# Why do superlattice satellites broaden as the square of their order?

**Question**

I am modelling X-ray diffraction from an InGaAs/InAlAs quantum cascade stack on InP. Each period may come out a few monolayers too thick or too thin, independently of the others. I want the full width at half maximum of satellite $m$ in terms of the mean period $P$ and the standard deviation $s$ of one period. I also don't see whether the order should be counted from the origin of reciprocal space or from the zero-order peak. Can this be derived from the start?

---

**Answer**

For a long stack and small errors the full width in wavevector is

$$\Delta_m=\frac{4\pi^2m^2s^2}{P^3},$$

with $m$ counted from the zero-order peak. The derivation sums the interference between all pairs of periods, and each pair's phase error grows with the number of periods between them.

## Premises

1. Scattering is kinematic (single scattering, no absorption). The scattering vector lies along the growth direction and has magnitude $q$, so that a depth difference $z$ gives the phase $qz$.
2. The stack is lattice-matched, with the same monolayer spacing $d$ in every layer. The chosen Bragg reflection is at $G=2\pi L/d$ with integer $L$. I write $Q=q-G$.
3. Period $j$ has thickness $P_j=P+e_j$. Both $P$ and $e_j$ are whole multiples of $d$. The errors are independent, identically distributed and symmetric about zero, with $\langle e_j^2\rangle=s^2$ and $|e_j|\le e_{\max}$.
4. The error sits in the last layer of each period, and the rest of the period is the same every time.
5. The intensity is averaged over the error distribution.
6. "Small errors" means $2\pi |m|e_{\max}/P\ll1$. "Long stack" means that the number of periods $N$ satisfies a condition derived in step 4.

## Step 1: the monolayer condition removes $G$

Let period $j$ start at $z_j$, with $z_0=0$ and $z_{j+1}=z_j+P_j$. Every $z_j$ is a whole number $n_j$ of monolayers, so

$$e^{iqz_j}=e^{i(2\pi L/d)n_jd}\,e^{iQz_j}=e^{iQz_j}.$$

The phase therefore depends on the distance $Q$ from the Bragg reflection, not on the full $q$. This fixes the origin from which satellites are counted.

Now split the scattering amplitude of every monolayer into that of the last layer's material plus a difference. The first part is a uniform crystal of $M$ monolayers. Its phase sum obeys

$$\left|\sum_{n=0}^{M-1}e^{iQnd}\right|\le\frac{1}{|\sin(Qd/2)|},$$

which does not grow with $N$ at fixed $0<|Q|<2\pi/d$. Its intensity per period thus falls as $1/N$, and by the Cauchy–Schwarz inequality its cross term with the rest falls at least as fast as $1/\sqrt N$. Both vanish for a long stack.

The differences are confined to the unchanging part of each period and give the same amplitude $f(Q)$ every time. What remains is the intensity per period $|f(Q)|^2S_N(Q)$, where

$$S_N(Q)=\frac1N\left\langle\left|\sum_{j=0}^{N-1}e^{iQz_j}\right|^2\right\rangle .$$

I take $f(Q_m)\neq0$ at the satellite considered. Since $f$ is a sum of phases from depths within one period, it varies on the scale $1/P$. The width found below is much smaller than $1/P$, so $f$ is constant across the peak to leading order.

## Step 2: average one pair, then sum all pairs

Two period starts separated by $k$ periods differ in depth by $k$ independent thicknesses. The average of a product of independent factors is the product of their averages, so

$$\left\langle e^{iQ(z_{j+k}-z_j)}\right\rangle=\chi^k,\qquad \chi=g(Q)\,e^{iQP},\qquad g(Q)=\langle\cos Qe_j\rangle .$$

The sine part of the average is zero because the errors are symmetric. The factor $g^k$ is the loss of coherence over $k$ periods.

There are $N-k$ pairs with separation $k$, each occurring together with its complex conjugate. Hence

$$S_N=1+\frac2N\,\mathrm{Re}\sum_{k=1}^{N-1}(N-k)\chi^k .$$

The geometric sum and its derivative give

$$\sum_{k=1}^{N-1}(N-k)\chi^k=\frac{N\chi}{1-\chi}-\frac{\chi(1-\chi^N)}{(1-\chi)^2}.$$

For $0<g<1$ the second term stays bounded as $N$ grows, and division by $N$ removes it. The long-stack result is

$$S(Q)=1+2\,\mathrm{Re}\frac{\chi}{1-\chi}=\frac{1-g^2}{(1-g)^2+4g\sin^2(QP/2)} .$$

The last form uses $|1-\chi|^2=1-2g\cos QP+g^2$ and $\cos QP=1-2\sin^2(QP/2)$.

## Step 3: find the half-maximum points

The sine vanishes at

$$Q_m=\frac{2\pi m}{P},$$

which gives the satellite positions to leading order. The case $m=0$ is the Bragg reflection itself, where $g(0)=1$: thickness errors of whole monolayers cause no dephasing there.

For $m\ne0$, put $Q=Q_m+\kappa$ and hold $g$ at $g_m=g(Q_m)$. Step 4 justifies this. The denominator is $(1-g_m)^2$ at the centre and must double at half maximum:

$$4g_m\sin^2\frac{\kappa P}{2}=(1-g_m)^2 .$$

The two solutions nearest the centre are $\pm\kappa$, so the full width is

$$\Delta_m=\frac4P\arcsin\frac{1-g_m}{2\sqrt{g_m}} .$$

## Step 4: take small errors

The inequalities $x^2/2-x^4/24\le1-\cos x\le x^2/2$, averaged with $x=Q_me_j$, give

$$1-g_m=\frac{Q_m^2s^2}{2}(1-\eta),\qquad 0\le\eta\le\frac{Q_m^2e_{\max}^2}{12}.$$

Here $\langle e_j^4\rangle\le e_{\max}^2s^2$ was used. For small errors $\eta\to0$ and $g_m\to1$, while the arcsine tends to its argument. Therefore

$$\Delta_m\to\frac4P\cdot\frac{Q_m^2s^2}{4}=\frac{Q_m^2s^2}{P}=\boxed{\frac{4\pi^2m^2s^2}{P^3}} .$$

Two conditions remain to be checked.

**Holding $g$ fixed.** To leading order $1-g$ is proportional to $Q^2$. Between the centre and a half-maximum point its relative change is

$$\frac{2(\Delta_m/2)}{|Q_m|}=\frac{2\pi|m|s^2}{P^2},$$

which tends to zero for small errors. The same limit gives $\Delta_mP=4\pi^2m^2s^2/P^2\to0$, as step 1 required for $f$.

**Length of the stack.** Between the half-maximum points $|1-\chi|\ge1-g_m$. The finite-$N$ term dropped from $S_N$ is then at most $4g_m/[N(1-g_m)^2]$ in magnitude. The term kept is at least $(1+g_m)/[2(1-g_m)]$. Their ratio is below $4/[N(1-g_m)]$, so a sufficient condition for a long stack is

$$N(1-g_m)\gg4 .$$

## Why the errors must accumulate

Suppose instead that each period start had an independent error about a fixed grid, $z_j=jP+e_j$. Every pair with $j\neq l$ would then average to $g^2e^{iQ(j-l)P}$, whatever its separation, and

$$S_N=1-g^2+\frac{g^2}{N}\left|\sum_{j=0}^{N-1}e^{iQjP}\right|^2 .$$

With $g$ held at $g_m$, the peak part has the shape of a perfect $N$-period stack, reduced by $g_m^2$ and standing on a background. Its width tends to zero as $N$ grows. The finite width of the cumulative case comes from the factor $g^k$, which keeps falling with separation.

## Numerical illustration

Take a model InGaAs/InAlAs cascade stack, lattice-matched to InP, with 200 periods of 170 monolayers each. The assumed monolayer spacing is 0.3 nm, so $P$ is 51 nm. In the assumed error distribution a period is 2 monolayers too thick with probability 0.25, the same amount too thin with the same probability, and otherwise correct.

With error size $b$ in monolayers and probability $p$ for each sign,

$$s^2=2pb^2d^2,\qquad g_m=1-2p\left[1-\cos(Q_mbd)\right].$$

This gives $s$ = 0.424 nm. For satellite $m$ = 8, the distance from the zero-order peak is $Q_m$ = 0.986 nm⁻¹, and

$$\Delta_m=\frac{4\pi^2m^2s^2}{P^3}$$

is **0.00343 nm⁻¹**.

The steps of the derivation can be followed in the same model:

| Evaluation | Full width (nm⁻¹) |
|---|---|
| Small-error law, long stack | 0.00343 |
| Arcsine formula, long stack | 0.00348 |
| Full pair sum $S_N$ with the finite $N$ above | 0.00370 |

The last row is the distance between the two points where $S_N(Q)$ has half its value at $Q_m$, with $g$ allowed to vary with $Q$. It exceeds the law by 7.8 per cent. Here $N(1-g_m)$ is 17.0.

For $m=1$ in the same stack, $N(1-g_1)$ is 0.273, which is below 1. That satellite does not meet the long-stack condition, so the boxed law should not be used for its width. For satellites that do meet both conditions, a plot of $\Delta_m$ against $m^2$ has slope $4\pi^2s^2/P^3$, from which

$$s=\frac{P^{3/2}}{2\pi}\sqrt{\frac{\mathrm d\Delta_m}{\mathrm d(m^2)}} .$$

Satellite order $m$ is varied in the plot, with $N$ = 200, $P$ = 51 nm and $s$ = 0.424 nm held fixed; the curves are drawn continuously, but only whole orders are satellites. The width from the finite pair sum, with $g$ held at $g_m$, flattens at low orders, where the boxed law falls far below it. At higher orders the two curves run close together, and the width grows nearly as $m^2$.

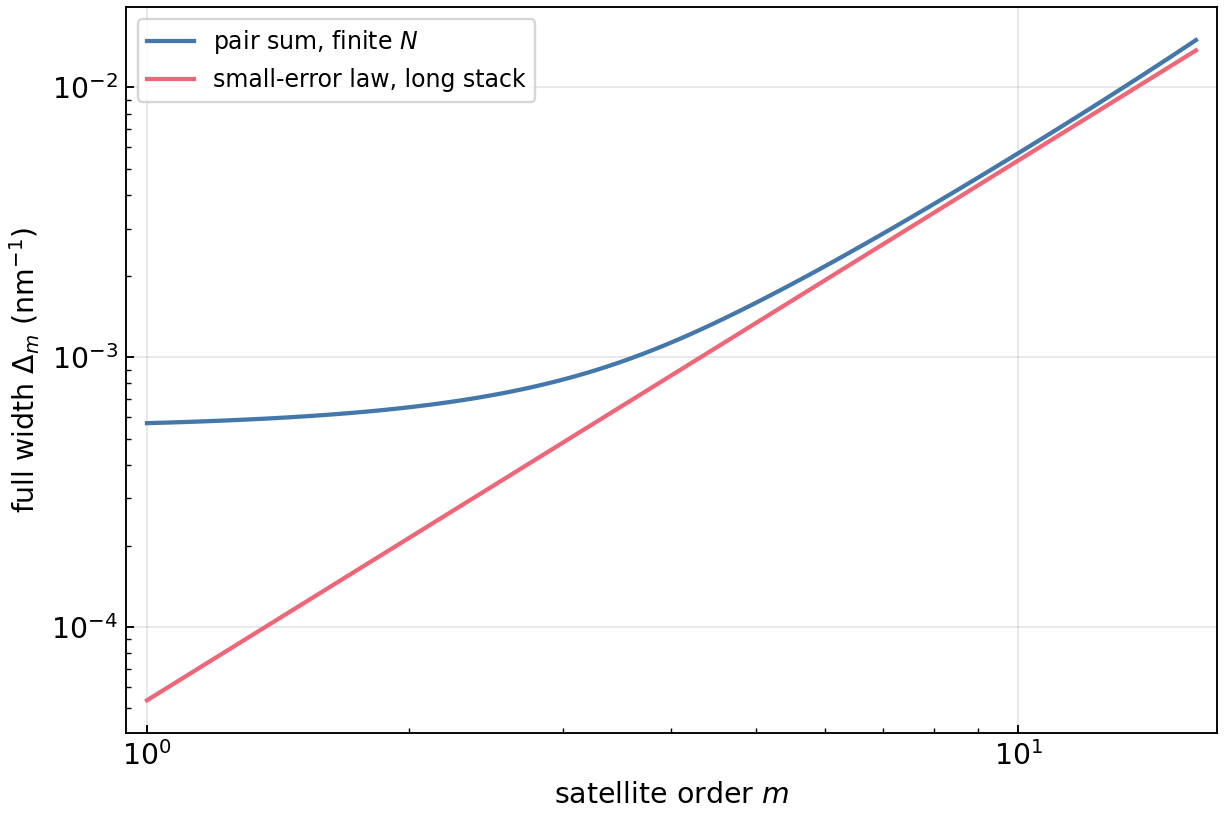

